# Instantaneous diffusion in the Hahn echo

## Statement

In a Hahn echo experiment a first pulse at time $0$ creates transverse magnetisation, a refocusing pulse acts at time $\tau$, and the echo is read at time $2\tau$. The second pulse refocuses a precession frequency that is the same in both intervals. It also flips some neighbours of the observed spin, and so changes the dipolar field at that spin between the first interval and the second. The resulting decay of the echo is called **instantaneous diffusion**.

Let spins $1/2$ with $g$ factor $g$ be placed at random with number density $C$, and let the refocusing pulse turn them through the angle $\theta$, which may differ from spin to spin. Under the premises listed below, the normalised echo $V$ obeys

$$
|V(2\tau)|=\exp\left(-\frac{2\tau}{T_{\mathrm{ID}}}\right),\qquad
\frac{1}{T_{\mathrm{ID}}}=\frac{\pi\mu_0 g^2\mu_B^2\,C}{9\sqrt3\,\hbar}\left\langle\sin^2\frac{\theta}{2}\right\rangle . \tag{1}
$$

Here $\mu_0$ is the vacuum permeability, $\mu_B$ the Bohr magneton, and $\langle\cdots\rangle$ the average over all spins counted in $C$. The time constant refers to the total evolution time $2\tau$. If the first pulse leaves the spins without longitudinal polarisation, as a $\pi/2$ pulse on every spin does, $V$ is real and positive, and $V(2\tau)=\exp(-2\tau/T_{\mathrm{ID}})$.

## Premises and conventions

SI units are used, frequencies are angular unless given in hertz, spin operators are dimensionless, and $S^\pm=S^x\pm iS^y$. The static field $B$ points along $z$. The calculation is done in the frame rotating about $z$ at the carrier frequency of the pulses.

**Premise 1: spins.** Each spin is a point dipole at a fixed position, with $S=1/2$, isotropic $g$ factor and magnetic moment $-g\mu_B\mathbf S$.

**Premise 2: Ising evolution.** Between the pulses the Hamiltonian is

$$
H=\hbar\sum_j\delta_jS_j^z+\hbar\sum_{j<k}A_{jk}S_j^zS_k^z . \tag{2}
$$

The resonance offsets $\delta_j$ are static, and the second sum is the part of the dipolar interaction that is diagonal in the $S^z$ basis. The model contains no flip-flop terms, no exchange, no spin–lattice relaxation and no other spin species.

**Premise 3: pulses.** The pulses are instantaneous rotations of the individual spins. Just after the first pulse the density operator is a product $\rho=\bigotimes_k\rho_k$, with longitudinal polarisations $P_k=\mathrm{Tr}(\rho_k\,2S_k^z)$. The refocusing pulse is

$$
R=\prod_k\exp(-i\theta_kS_k^x),
$$

and it flips spin $k$ with probability $p_k=\sin^2(\theta_k/2)$.

**Premise 4: inhomogeneous broadening.** The phases $\delta_k\tau$, taken modulo $2\pi$, are uniformly distributed. They are independent of one another and of the positions, pulse angles and initial states. For independent Gaussian offsets of standard deviation $w$, the mean of $e^{in\delta\tau}$ has modulus $\exp(-n^2w^2\tau^2/2)$ for each integer $n$, so uniform phases are the limit $w\tau\to\infty$.

**Premise 5: random placement.** The observed spin, labelled $0$, is at the origin. The other spins form a Poisson point process of density $C$ in a region of volume $\Omega$, which is finally expanded to fill all space. For every spin, including the observed one, the pair $(\theta_k,\rho_k)$ is drawn independently from one distribution that does not depend on position.

With $U=\exp(-iH\tau/\hbar)$, the transverse signal of the observed spin at time $2\tau$ is

$$
s=\mathrm{Tr}\left[\rho\;U^\dagger R^\dagger U^\dagger\,S_0^+\,U\,R\,U\right]. \tag{3}
$$

The normalised echo $V(2\tau)$ is the average of $s$ over offsets, positions, pulse angles and initial states, divided by the same average with all $A_{jk}$ set to zero. This denominator is taken to be nonzero.

## Derivation

### Step 1. The coupling constant

Two moments separated by a distance $r$ along the unit vector $\mathbf n$ have the dipolar energy

$$
H_{jk}=\frac{\mu_0g^2\mu_B^2}{4\pi r^3}\left[\mathbf S_j\cdot\mathbf S_k-3(\mathbf S_j\cdot\mathbf n)(\mathbf S_k\cdot\mathbf n)\right].
$$

The operators $S^x$ and $S^y$ have no diagonal elements in the $S^z$ basis. The diagonal part of the bracket is therefore $(1-3\cos^2\chi)S_j^zS_k^z$, where $\chi$ is the angle between $\mathbf n$ and the field. Comparison with (2) gives the coupling of two spins separated by $\mathbf r$:

$$
A(\mathbf r)=\frac{D\,(1-3\cos^2\chi)}{r^3},\qquad D=\frac{\mu_0g^2\mu_B^2}{4\pi\hbar}. \tag{4}
$$

The coupling $A_{0k}$ of neighbour $k$ to the observed spin is written $A_k$ from here on.

### Step 2. Free precession

The terms of (2) that contain the observed spin are $\hbar S_0^z\hat\omega$, with the local frequency operator

$$
\hat\omega=\delta_0+\sum_{k\ne0}A_kS_k^z .
$$

This operator commutes with $H$ and with $S_0^\pm$. From $[S^z,S^\pm]=\pm S^\pm$ it follows that $[H,S_0^\pm]=\pm\hbar\hat\omega S_0^\pm$, and hence $U^\dagger S_0^\pm U=S_0^\pm e^{\pm i\hat\omega\tau}$.

Put $\sigma_k=2S_k^z$ and $\varphi_k=A_k\tau/2$. Since $\sigma_k^2=1$, each exponential has the form $e^{\pm i\sigma_k\varphi_k}=\cos\varphi_k\pm i\sigma_k\sin\varphi_k$, so that

$$
U^\dagger S_0^\pm U=S_0^\pm\,e^{\pm i\delta_0\tau}\prod_{k\ne0}\left(\cos\varphi_k\pm i\sigma_k\sin\varphi_k\right). \tag{5}
$$

With the upper sign, this is the innermost transformation in (3). It describes the interval from $\tau$ to $2\tau$.

### Step 3. The refocusing pulse

A rotation about $x$ leaves $S^x$ unchanged and gives

$$
R^\dagger S^yR=S^y\cos\theta-S^z\sin\theta,\qquad R^\dagger S^zR=S^z\cos\theta+S^y\sin\theta .
$$

The operators that occur in (5) therefore become

$$
R^\dagger S_0^+R=(1-p_0)\,S_0^++p_0\,S_0^--i\sin\theta_0\,S_0^z, \tag{6}
$$

$$
R^\dagger\sigma_kR=\sigma_k\cos\theta_k-i\sin\theta_k\,(S_k^+-S_k^-). \tag{7}
$$

Inserting (6) and (7) in (5) gives a sum of products of single-spin operators. Every product carries the factor $e^{i\delta_0\tau}$ from the second interval.

### Step 4. The average over offsets

The remaining transformation in (3), $U^\dagger(\cdots)U$, describes the interval from $0$ to $\tau$. The two sums in (2) commute, so they can be applied separately. The Ising sum does not involve the offsets. The offset sum multiplies a product by $e^{\pm i\delta_k\tau}$ for each factor $S_k^\pm$ that it contains.

A product containing $S_k^\pm$ for a neighbour $k\ne0$ thus acquires the phase factor $e^{\pm i\delta_k\tau}$, whose average is zero by Premise 4. The transverse part of (7) drops out.

For the observed spin, the terms $S_0^+$, $S_0^-$ and $S_0^z$ of (6) end with the total phase factors $e^{2i\delta_0\tau}$, $1$ and $e^{i\delta_0\tau}$. The first and the last average to zero. The term $p_0S_0^-$ survives, and it is the echo.

The operator left to be transformed is

$$
p_0\,e^{i\delta_0\tau}S_0^-\prod_{k\ne0}\left(\cos\varphi_k+i\sigma_k\cos\theta_k\sin\varphi_k\right).
$$

The product over $k$ commutes with $H$, and $S_0^-$ transforms by (5) with the lower sign. The result is $p_0S_0^-\prod_{k\ne0}\hat F_k$, with

$$
\hat F_k=\left(\cos\varphi_k+i\sigma_k\cos\theta_k\sin\varphi_k\right)e^{-i\sigma_k\varphi_k}.
$$

The couplings among the neighbours have disappeared from this expression.

### Step 5. The factor contributed by one neighbour

Because $\cos\theta_k=1-2p_k$, the bracket in $\hat F_k$ equals $(1-p_k)e^{i\sigma_k\varphi_k}+p_ke^{-i\sigma_k\varphi_k}$. Hence

$$
\hat F_k=(1-p_k)+p_k\,e^{-i\sigma_kA_k\tau}. \tag{8}
$$

With probability $1-p_k$ the neighbour is not flipped, and its contributions to the phase in the two intervals cancel. With probability $p_k$ it is flipped, and the two contributions add to $-\sigma_kA_k\tau$.

The trace with the product state $\rho$ factorises, and within each factor it replaces $\sigma_k$ by $P_k$. The signal averaged over offsets is

$$
\bar s=p_0\,\mathrm{Tr}(\rho_0S_0^-)\prod_{k\ne0}(1-f_k),\qquad
f_k=p_k\left[1-\cos A_k\tau+iP_k\sin A_k\tau\right]. \tag{9}
$$

Without couplings every $f_k$ vanishes, and the prefactor remains. By Premise 5 the prefactor is independent of the product, so its average cancels in the normalisation. Thus $V$ is the average of $\prod_{k\ne0}(1-f_k)$.

### Step 6. The average over positions

In a Poisson process the number $N$ of neighbours in the region has the probability $e^{-C\Omega}(C\Omega)^N/N!$. For given $N$ their positions are independent and uniform. Each factor $1-f_k$ then has the same mean $1-J/\Omega$, where

$$
J=\langle p\rangle I_\Omega+i\langle pP\rangle K_\Omega,
$$

$$
I_\Omega=\int_\Omega\left[1-\cos A(\mathbf r)\tau\right]d^3r,\qquad K_\Omega=\int_\Omega\sin A(\mathbf r)\tau\;d^3r .
$$

The sum over $N$ is an exponential series:

$$
V=\sum_{N=0}^\infty e^{-C\Omega}\frac{(C\Omega)^N}{N!}\left(1-\frac J\Omega\right)^N=e^{-CJ}. \tag{10}
$$

Both $I_\Omega$ and $K_\Omega$ are real. The polarisation therefore enters through a phase factor, which equals $1$ when $\langle pP\rangle=0$, and

$$
|V|=\exp\left(-C\langle p\rangle I_\Omega\right). \tag{11}
$$

### Step 7. The dipolar integral

The integrand of $I_\Omega$ is non-negative, is at most $2$, and is bounded by $(A\tau)^2/2$, which falls as $r^{-6}$. As the region expands to fill space, $I_\Omega$ consequently tends to a finite limit $I$ that does not depend on the shape of the region. The integrations may be done in any order.

With $u=\cos\chi$ and $b=D\tau\,|1-3u^2|$, and since the cosine is even,

$$
I=2\pi\int_{-1}^{1}du\int_0^\infty r^2\left(1-\cos\frac b{r^3}\right)dr .
$$

In the radial integral substitute $x=b/r^3$, so that $r^2dr=-b\,dx/(3x^2)$. An integration by parts, whose boundary terms vanish at both ends, leads to the Dirichlet integral:

$$
\int_0^\infty r^2\left(1-\cos\frac b{r^3}\right)dr
=\frac b3\int_0^\infty\frac{1-\cos x}{x^2}\,dx
=\frac b3\int_0^\infty\frac{\sin x}{x}\,dx=\frac{\pi b}{6}. \tag{12}
$$

The radial integral is linear in $b$, and so in $\tau$. The $r^{-3}$ coupling in three dimensions thus makes the decay a simple exponential.

In the angular integral, $1-3u^2$ changes sign at $u_0=1/\sqrt3$. Its antiderivative $u-u^3$ is zero at $u=0$ and at $u=1$, and equals $2/(3\sqrt3)$ at $u_0$. The intervals $(0,u_0)$ and $(u_0,1)$ each contribute $2/(3\sqrt3)$ to the integral of the modulus, and negative $u$ contributes as much again:

$$
\int_{-1}^1|1-3u^2|\,du=\frac{8}{3\sqrt3}. \tag{13}
$$

Together, (12) and (13) give

$$
I=2\pi\cdot\frac{\pi D\tau}{6}\cdot\frac{8}{3\sqrt3}=\frac{8\pi^2}{9\sqrt3}\,D\tau . \tag{14}
$$

### Step 8. The decay rate

Insert (14) and the value of $D$ from (4) in the exponent of (11):

$$
C\langle p\rangle I=\frac{8\pi^2}{9\sqrt3}\,\frac{\mu_0g^2\mu_B^2}{4\pi\hbar}\,C\langle p\rangle\,\tau
=2\tau\,\frac{\pi\mu_0g^2\mu_B^2\,C}{9\sqrt3\,\hbar}\left\langle\sin^2\frac\theta2\right\rangle .
$$

The right side is $2\tau/T_{\mathrm{ID}}$, which proves (1). If every $P_k$ is zero, then $J$ is real, and (10) gives $V=|V|$. ∎

## Consequences

### Finite sample and least distance

Equation (11) holds for any region. Suppose that the region excludes a sphere of radius $a$ about the observed spin and includes all points with $a<r<L$. The excluded sphere removes at most $2\cdot4\pi a^3/3$ from $I$. For the exterior use $1-\cos y\le y^2/2$ and $\int_{-1}^1(1-3u^2)^2du=8/5$, which show that it removes at most $8\pi D^2\tau^2/(15L^3)$.

Division by (14), with the length $r_\tau=(D\tau)^{1/3}$, bounds the relative change of the exponent:

$$
0\le\frac{I-I_\Omega}{I}\le\frac{3\sqrt3}{\pi}\left(\frac a{r_\tau}\right)^3+\frac{3\sqrt3}{5\pi}\left(\frac{r_\tau}L\right)^3 . \tag{15}
$$

The exponent of (1) is therefore recovered for $a\ll r_\tau\ll L$.

### Pulses applied off resonance

Any rotation of a spin can be written as a rotation about $x$ between two rotations about $z$. The latter commute with $H$. One can be absorbed in the initial state, where it leaves $P_k$ unchanged. The other multiplies the detected operator by a phase that cancels in $V$. Equation (1) therefore holds for general rotations, with $\sin^2(\theta/2)$ read as the flip probability.

A rectangular pulse of duration $t_p$ and Rabi frequency $\omega_1$ gives the rotation $\exp[-i(\delta S^z+\omega_1S^x)t_p]$. The squared modulus of its off-diagonal element is

$$
p(\delta)=\frac{\omega_1^2}{\omega_1^2+\delta^2}\,\sin^2\left(\frac{t_p}{2}\sqrt{\omega_1^2+\delta^2}\right). \tag{16}
$$

When this rotation is treated as instantaneous and Premise 4 is retained, $\langle\sin^2(\theta/2)\rangle$ is the average of (16) over the normalised line shape.

### Temperature and the best refocusing angle

Let the spins start in thermal equilibrium at temperature $T$ under the Zeeman energy $g\mu_BBS^z$ alone. The mean of $2S^z$ is then $-P_{\mathrm{th}}$, with

$$
P_{\mathrm{th}}=\tanh\frac{g\mu_BB}{2k_BT}.
$$

A first pulse of angle $\pi/2$ on every spin gives $P_k=0$ and $|\mathrm{Tr}(\rho_0S_0^-)|=P_{\mathrm{th}}/2$. Let the refocusing angle also be the same for all spins, and write $T_\pi$ for the value of $T_{\mathrm{ID}}$ at $\theta=\pi$. By (9) and (1) the echo amplitude per spin is

$$
E=\frac{P_{\mathrm{th}}}{2}\,p\,V=\frac{P_{\mathrm{th}}}{2}\,p\,\exp\left(-\frac{2\tau p}{T_\pi}\right),\qquad p=\sin^2\frac\theta2 . \tag{17}
$$

Temperature sets the prefactor and does not enter the decay rate. A smaller angle slows the decay and also lowers the prefactor.

The derivative of (17) with respect to $p$ has the sign of $1-2\tau p/T_\pi$. For $2\tau\le T_\pi$ the echo is therefore largest at $\theta=\pi$. For $2\tau>T_\pi$ it is largest at

$$
\sin^2\frac{\theta_*}{2}=\frac{T_\pi}{2\tau},\qquad\text{where}\qquad pV=\frac{T_\pi}{2\tau}\,e^{-1}. \tag{18}
$$

## Numerical illustration: donor spins at millikelvin temperature

Take a model doped semiconductor whose donors each bind one electron and satisfy Premises 1 to 5. The assumed parameters are an isotropic $g$ factor of 2 and a donor density of 10¹⁴ cm⁻³, and all results below belong to this model. The field is 0.3 T and the temperature is 50 mK. The first pulse turns every spin through $\pi/2$, and the refocusing pulse follows after $\tau$ = 15 ms.

The resonance frequency $g\mu_BB/(2\pi\hbar)$ is 8.40 GHz, and the thermal polarisation $P_{\mathrm{th}}$ is 0.9994. Equation (4) gives $D$ = 3.26 × 10⁻¹⁹ m³/s. For $\theta=\pi$, equation (1) gives a decay rate of 82.6 s⁻¹, or $T_\pi$ = 12.1 ms. At the echo time $2\tau$ = 30 ms, equations (1) and (17) give the following values.

| $\theta$ | $p$ | $T_{\mathrm{ID}}$ (ms) | $V(2\tau)$ | $pV=2E/P_{\mathrm{th}}$ |
|---|---|---|---|---|
| $\pi$ | $1$ | 12.1 | 0.0839 | 0.0839 |
| $\pi/2$ | $1/2$ | 24.2 | 0.290 | 0.145 |
| $\pi/3$ | $1/4$ | 48.4 | 0.538 | 0.135 |

The length $r_\tau$ is 170 nm. For an assumed least distance $a$ = 10 nm, and an observed spin at least $L$ = 0.1 mm from the surface, (15) bounds the relative change of the exponent by 3.4 × 10⁻⁴.

Since $2\tau>T_\pi$, equation (18) applies. The echo is largest at a refocusing angle of 78.9 degrees, where $pV$ = 0.148. This is 1.77 times the echo obtained with a $\pi$ pulse at the same delay.

How does the best refocusing angle change with the echo time? The figure shows $pV$ from (17) against $\theta$ for four echo times at the same donor density, so that $T_\pi$ = 12.1 ms throughout. At $2\tau$ = 10 ms, which is shorter than $T_\pi$, the $\pi$ pulse gives the largest echo; at the three longer times the maximum lies at the angle $\theta_*$ of (18), marked for $2\tau$ = 30 ms, and both this angle and the height of the maximum fall as the delay grows.

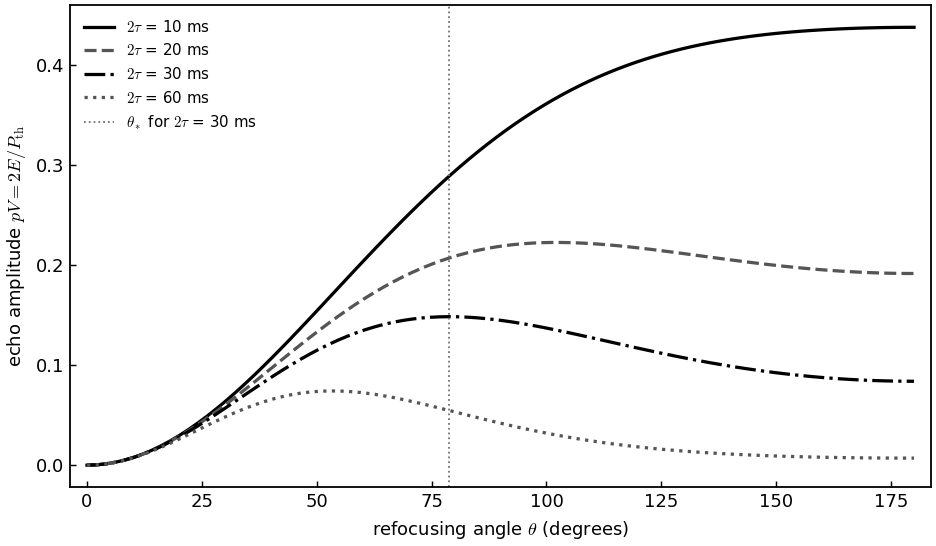

